# Effective nitrogen fugacity of uncracked ammonia

**Student:** A nitride crystal sits in a stream of ammonia and hydrogen. It is supposed to see nitrogen at a fugacity far above the total pressure. How can that be, when the stream need not contain any $\mathrm{N_2}$?

**Lecturer:** That fugacity measures the chemical potential of the nitrogen atoms in the surface, and ammonia can set this potential. We derive it from four premises.

1. Gas and crystal share one temperature $T$ and one total pressure $P$. The gas is an ideal mixture of $\mathrm{NH_3}$, $\mathrm{H_2}$ and $\mathrm{N_2}$.
2. Nitrogen in the surface, written $\mathrm{N(s)}$, has a single chemical potential $\mu_{\mathrm N}$, which it shares with the crystal beneath.
3. Of the two reactions below, A is at equilibrium and B is blocked in both directions. Any other path between $\mathrm{NH_3}$ and $\mathrm{N_2}$ near the surface is blocked too.
4. The partial pressures $p_i$ are those next to the surface, and the flow holds them fixed.

$$\text{A:}\quad \mathrm{NH_3}\rightleftharpoons \mathrm{N(s)}+\tfrac32\,\mathrm{H_2},\qquad\qquad \text{B:}\quad \mathrm{N(s)}\rightleftharpoons\tfrac12\,\mathrm{N_2}.$$

All pressures and fugacities are divided by the standard pressure of 1 bar, so they are pure numbers equal to their values in bar. Chemical potentials are per mole, and $R$ is the gas constant. For each gas, premise 1 gives

$$\mu_i=\mu_i^\circ(T)+RT\ln p_i , \tag{1}$$

where $\mu_i^\circ$ belongs to the pure ideal gas at 1 bar.

## Equilibrium with one reaction blocked

**Student:** I object to premise 3. A and B add up to the cracking of ammonia. You forbid one half of a reaction and then apply equilibrium thermodynamics to the other half.

**Lecturer:** At fixed $T$ and $P$, the Gibbs energy $G$ is a minimum with respect to the changes that the system is able to make. A blocked reaction removes one of those changes. Take the crystal with a portion of the adjacent gas, and let A and B advance by $d\xi_A$ and $d\xi_B$ moles. The amounts change by

$$dn_{\mathrm{NH_3}}=-d\xi_A,\quad dn_{\mathrm{H_2}}=\tfrac32\,d\xi_A,\quad dn_{\mathrm N}=d\xi_A-d\xi_B,\quad dn_{\mathrm{N_2}}=\tfrac12\,d\xi_B .$$

Inserting these in $dG=\sum_i\mu_i\,dn_i$ gives

$$dG=\left(\mu_{\mathrm N}+\tfrac32\mu_{\mathrm{H_2}}-\mu_{\mathrm{NH_3}}\right)d\xi_A+\left(\tfrac12\mu_{\mathrm{N_2}}-\mu_{\mathrm N}\right)d\xi_B . \tag{2}$$

Because $d\xi_A$ can have either sign, the first bracket must vanish at the minimum:

$$\mu_{\mathrm N}=\mu_{\mathrm{NH_3}}-\tfrac32\,\mu_{\mathrm{H_2}} . \tag{3}$$

Because $d\xi_B=0$, the minimum places no condition on the second bracket. The $\mathrm{N_2}$ in the stream therefore drops out of the equation for $\mu_{\mathrm N}$.

**Student:** Then why speak of an $\mathrm{N_2}$ fugacity at all?

**Lecturer:** It provides a scale for $\mu_{\mathrm N}$. Imagine the same surface in equilibrium with pure nitrogen through B, so that $\mu_{\mathrm N}$ is half the chemical potential of that gas. We define $f_{\mathrm{N_2}}$ as the fugacity the imagined gas would need in order to produce the actual $\mu_{\mathrm N}$:

$$\mu_{\mathrm N}=\tfrac12\,\mu^\circ_{\mathrm{N_2}}+\tfrac12\,RT\ln f_{\mathrm{N_2}} . \tag{4}$$

Now equate (3) and (4), and use (1) for ammonia and hydrogen:

$$\tfrac12\mu^\circ_{\mathrm{N_2}}+\tfrac12RT\ln f_{\mathrm{N_2}}=\mu^\circ_{\mathrm{NH_3}}+RT\ln p_{\mathrm{NH_3}}-\tfrac32\mu^\circ_{\mathrm{H_2}}-\tfrac32RT\ln p_{\mathrm{H_2}} .$$

Collecting the standard terms on the right leaves

$$\tfrac12RT\ln f_{\mathrm{N_2}}=-\left(\tfrac12\mu^\circ_{\mathrm{N_2}}+\tfrac32\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{NH_3}}\right)+RT\ln\frac{p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}} . \tag{5}$$

The bracket is the standard Gibbs energy of the dissociation $\mathrm{NH_3}=\tfrac12\mathrm{N_2}+\tfrac32\mathrm{H_2}$, which defines the constant of that reaction:

$$\Delta g_d=\tfrac12\mu^\circ_{\mathrm{N_2}}+\tfrac32\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{NH_3}},\qquad K_d=\exp\!\left(-\frac{\Delta g_d}{RT}\right). \tag{6}$$

The first term on the right of (5) is thus $RT\ln K_d$. Divide by $RT/2$ and exponentiate:

$$\boxed{\,f_{\mathrm{N_2}}=\left(\frac{K_d\,p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}}\right)^{2}} \tag{7}$$

This holds under premises 1 to 4, with pressures in bar. The square appears because one $\mathrm{N_2}$ molecule takes the nitrogen of two ammonia molecules.

## What the fugacity means

**Student:** You have just used the equilibrium constant of a reaction that you declared to be out of equilibrium.

**Lecturer:** By (6), $K_d$ is a combination of three standard potentials, each a function of temperature. It is defined whether or not the reaction proceeds. The distance from equilibrium is measured by the actual Gibbs energy of cracking, which follows from (3), (1) and (4):

$$\Delta G_{\mathrm{crack}}=\tfrac12\mu_{\mathrm{N_2}}+\tfrac32\mu_{\mathrm{H_2}}-\mu_{\mathrm{NH_3}}=\tfrac12\mu_{\mathrm{N_2}}-\mu_{\mathrm N}=\tfrac12RT\ln\frac{p_{\mathrm{N_2}}}{f_{\mathrm{N_2}}} . \tag{8}$$

When $f_{\mathrm{N_2}}>p_{\mathrm{N_2}}$, cracking would lower $G$. The Gibbs energy that it would release per mole of ammonia equals the amount by which $\mu_{\mathrm N}$ exceeds $\tfrac12\mu_{\mathrm{N_2}}$. If B is opened and everything equilibrates, (8) vanishes, $f_{\mathrm{N_2}}=p_{\mathrm{N_2}}$, and (7) becomes the law of mass action.

**Student:** If the fugacity comes out huge, you cannot treat that nitrogen as an ideal gas.

**Lecturer:** I have not done so. Equation (4) uses the definition of fugacity, which holds for a real gas with the ideal gas at 1 bar as its standard state. The ideal-gas law entered through (1), for the gases actually present. Converting $f_{\mathrm{N_2}}$ into the pressure of the imagined gas would require its equation of state, but (7) needs no such conversion. The mechanical pressure on the crystal remains $P$.

## Two limits

**Student:** Then I remove the hydrogen. Your formula gives an infinite fugacity.

**Lecturer:** As $p_{\mathrm{H_2}}\to0$ at finite $\mu_{\mathrm N}$, the first bracket of (2) tends to $-\infty$. Reaction A then runs forward and makes hydrogen, so a hydrogen-free gas cannot satisfy premise 3.

Consider instead a feed of pure ammonia, of which a fraction $\alpha$ has cracked upstream. Each mole of feed becomes $1-\alpha$ moles of $\mathrm{NH_3}$, $3\alpha/2$ of $\mathrm{H_2}$ and $\alpha/2$ of $\mathrm{N_2}$, or $1+\alpha$ moles in all. If this mixture is the gas at the surface,

$$p_{\mathrm{NH_3}}=P\,\frac{1-\alpha}{1+\alpha},\qquad p_{\mathrm{H_2}}=P\,\frac{3\alpha}{2(1+\alpha)},\qquad p_{\mathrm{N_2}}=P\,\frac{\alpha}{2(1+\alpha)},$$

and (7) becomes

$$f_{\mathrm{N_2}}=\frac{8K_d^2}{27P}\,\frac{(1-\alpha)^2(1+\alpha)}{\alpha^3} . \tag{9}$$

This is finite for every $\alpha>0$.

**Student:** Surely more cracking means more nitrogen for the crystal.

**Lecturer:** The logarithmic derivative of (9) is

$$\frac{d\ln f_{\mathrm{N_2}}}{d\alpha}=-\frac{2}{1-\alpha}+\frac{1}{1+\alpha}-\frac{3}{\alpha},$$

which is negative for $0<\alpha<1$, since $1/(1+\alpha)<3/\alpha$. Cracking lowers the fugacity: it consumes the reactant of A and supplies the hydrogen that drives A backward. It stops when $f_{\mathrm{N_2}}=p_{\mathrm{N_2}}$. That condition reads $16K_d^2(1-\alpha^2)^2=27P^2\alpha^4$, and taking the square root and solving gives

$$\alpha_{\mathrm{eq}}=\left(1+\frac{3\sqrt3\,P}{4K_d}\right)^{-1/2}.$$

At that point the fugacity is a partial pressure of the mixture and lies below $P$. A fugacity above $P$ therefore requires $\alpha<\alpha_{\mathrm{eq}}$.

**Student:** And if B is not completely blocked? Let nitrogen leak steadily from ammonia through the surface into $\mathrm{N_2}$.

**Lecturer:** That replaces premise 3. Write $f_s$ for the fugacity that now corresponds to $\mu_{\mathrm N}$ through (4), and keep $f_{\mathrm{N_2}}$ for the value (7). Each reaction runs in the direction that lowers $G$, so both brackets in (2) are negative. The first gives $f_s<f_{\mathrm{N_2}}$ and the second gives $p_{\mathrm{N_2}}<f_s$. With such a leak, (7) is an upper bound.

To see how closely the bound is approached, assume model rate laws for the fluxes of nitrogen atoms, each vanishing at its own equilibrium:

$$r_A=k_A\,p_{\mathrm{NH_3}}\left(1-\sqrt{f_s/f_{\mathrm{N_2}}}\right),\qquad r_B=k_B\left(f_s-p_{\mathrm{N_2}}\right).$$

Here $k_A$ and $k_B$ are positive rate coefficients. Take $p_{\mathrm{N_2}}=0$ and a crystal that neither grows nor shrinks, so that $r_A=r_B$. With $u=\sqrt{f_s/f_{\mathrm{N_2}}}$ and $\lambda=k_Bf_{\mathrm{N_2}}/(k_Ap_{\mathrm{NH_3}})$, the balance is $1-u=\lambda u^2$. Its positive root gives

$$\frac{f_s}{f_{\mathrm{N_2}}}=\left(\frac{2}{1+\sqrt{1+4\lambda}}\right)^2=1-2\lambda+O(\lambda^2).$$

In this model, premise 3 is the limit $\lambda\to0$, to which we now return.

## The condition for a stable nitride

**Student:** What does the fugacity decide for a GaN crystal?

**Lecturer:** It decides whether liquid gallium forms. Add a fifth premise: GaN and liquid gallium are pure phases with pressure-independent chemical potentials $\mu^\circ_{\mathrm{GaN}}$ and $\mu^\circ_{\mathrm{Ga}}$, and gallium in the surface is in equilibrium with the crystal and does not evaporate. Then

$$\mu_{\mathrm{Ga}}+\mu_{\mathrm N}=\mu^\circ_{\mathrm{GaN}},\qquad \mu_{\mathrm{Ga}}=\mu^\circ_{\mathrm{Ga}}+RT\ln a_{\mathrm{Ga}},$$

where the second equation defines the gallium activity relative to the liquid. Eliminating $\mu_{\mathrm{Ga}}$ and inserting (4) gives

$$RT\ln a_{\mathrm{Ga}}=\Delta g_f-\tfrac12RT\ln f_{\mathrm{N_2}},\qquad \Delta g_f=\mu^\circ_{\mathrm{GaN}}-\mu^\circ_{\mathrm{Ga}}-\tfrac12\mu^\circ_{\mathrm{N_2}} .$$

Here $\Delta g_f$ is the standard Gibbs energy of $\mathrm{Ga(l)}+\tfrac12\mathrm{N_2}=\mathrm{GaN}$. Hence

$$a_{\mathrm{Ga}}=\sqrt{\frac{f_{\mathrm{eq}}}{f_{\mathrm{N_2}}}},\qquad f_{\mathrm{eq}}=\exp\!\left(\frac{2\Delta g_f}{RT}\right). \tag{10}$$

Moving a mole of gallium from the surface into the liquid changes $G$ by $-RT\ln a_{\mathrm{Ga}}$. This is positive for $a_{\mathrm{Ga}}<1$, so the crystal is stable against forming liquid when $f_{\mathrm{N_2}}>f_{\mathrm{eq}}$.

For the temperature dependence, assume $\Delta g=\Delta h-T\Delta s$ with constant enthalpy and entropy for each of the two reactions. At fixed partial pressures, differentiating (7) and (10) gives

$$\frac{d\ln f_{\mathrm{N_2}}}{dT}=\frac{2\Delta h_d}{RT^2},\qquad \frac{d\ln f_{\mathrm{eq}}}{dT}=-\frac{2\Delta h_f}{RT^2},\qquad \frac{d\ln a_{\mathrm{Ga}}}{dT}=-\frac{\Delta h_d+\Delta h_f}{RT^2} . \tag{11}$$

## Cooling GaN under ammonia

**Student:** Then test it on a cool-down from 1000 °C to 600 °C.

**Lecturer:** Hold the gas at the surface at 0.3 bar of ammonia, 0.6 bar of hydrogen and 0.1 bar of nitrogen, a total of 1 bar. Suppose that all five premises hold throughout the cooling.

For the dissociation I assume the round model values $\Delta h_d=$ 55 kJ/mol and $\Delta s_d=$ 115 J/(mol K). For the formation of the nitride I assume $\Delta h_f=$ −110 kJ/mol and $\Delta s_f=$ −100 J/(mol K). The results belong to this model of ammonia and GaN. Equations (6), (7) and (10) give:

| Temperature (°C) | $K_d$ | $f_{\mathrm{N_2}}$ (bar) | $f_{\mathrm{eq}}$ (bar) | $a_{\mathrm{Ga}}$ |
|---|---|---|---|---|
| 1000 | 5630 | 1.32 × 10⁷ | 26.3 | 0.00141 |
| 800 | 2140 | 1.90 × 10⁶ | 0.548 | 5.37 × 10⁻⁴ |
| 600 | 521 | 1.13 × 10⁵ | 0.00193 | 1.31 × 10⁻⁴ |

**Student:** The fugacity is far above the total pressure, but it falls by a factor of 117 on cooling. So the protection weakens.

**Lecturer:** The fugacity that the crystal needs falls further, by a factor of 1.36 × 10⁴. The gallium activity, the square root of their ratio, therefore drops by a factor of 10.8. The sum $\Delta h_d+\Delta h_f$ is negative in the model, so by (11) the activity decreases throughout the cooling. The hot end is the most demanding point, and even there $a_{\mathrm{Ga}}<1$.

**Student:** The stream also contains real nitrogen. Would that not have been enough?

**Lecturer:** If B instead of A fixed $\mu_{\mathrm N}$, the fugacity would be $p_{\mathrm{N_2}}$. Setting $f_{\mathrm{eq}}=p_{\mathrm{N_2}}$ in (10) gives $\Delta h_f-T\Delta s_f=\tfrac12RT\ln p_{\mathrm{N_2}}$, with the solution

$$T^*=\frac{\Delta h_f}{\Delta s_f+\tfrac12R\ln p_{\mathrm{N_2}}} .$$

This corresponds to 731 °C, inside the cooling range. Above it, the model crystal would decompose into liquid gallium and $\mathrm{N_2}$. With A at equilibrium and B blocked, the uncracked ammonia instead holds the fugacity between 1.32 × 10⁷ bar at the start and 1.13 × 10⁵ bar at the end. That exceeds $f_{\mathrm{eq}}$ by a factor of at least 5.01 × 10⁵ over the whole cool-down, and no liquid gallium forms.

Compare the fugacity $f_{\mathrm{N_2}}$ that the ammonia sets with the fugacity $f_{\mathrm{eq}}$ that the model crystal needs, plotted against temperature at a fixed 0.3 bar of ammonia and 0.6 bar of hydrogen. Both fall on cooling, but $f_{\mathrm{eq}}$ falls faster, so the gap between them on the logarithmic scale widens. The horizontal line, the 0.1 bar of real nitrogen, lies above $f_{\mathrm{eq}}$ only below $T^*$, at 731 °C.

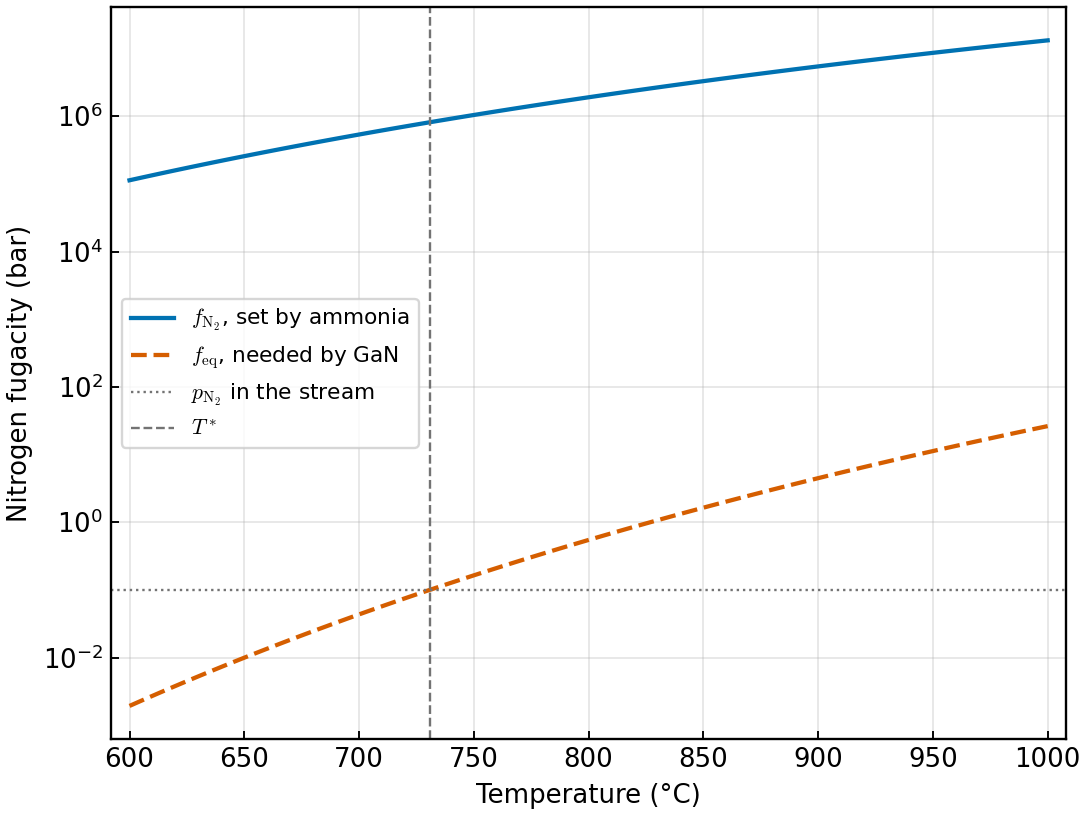

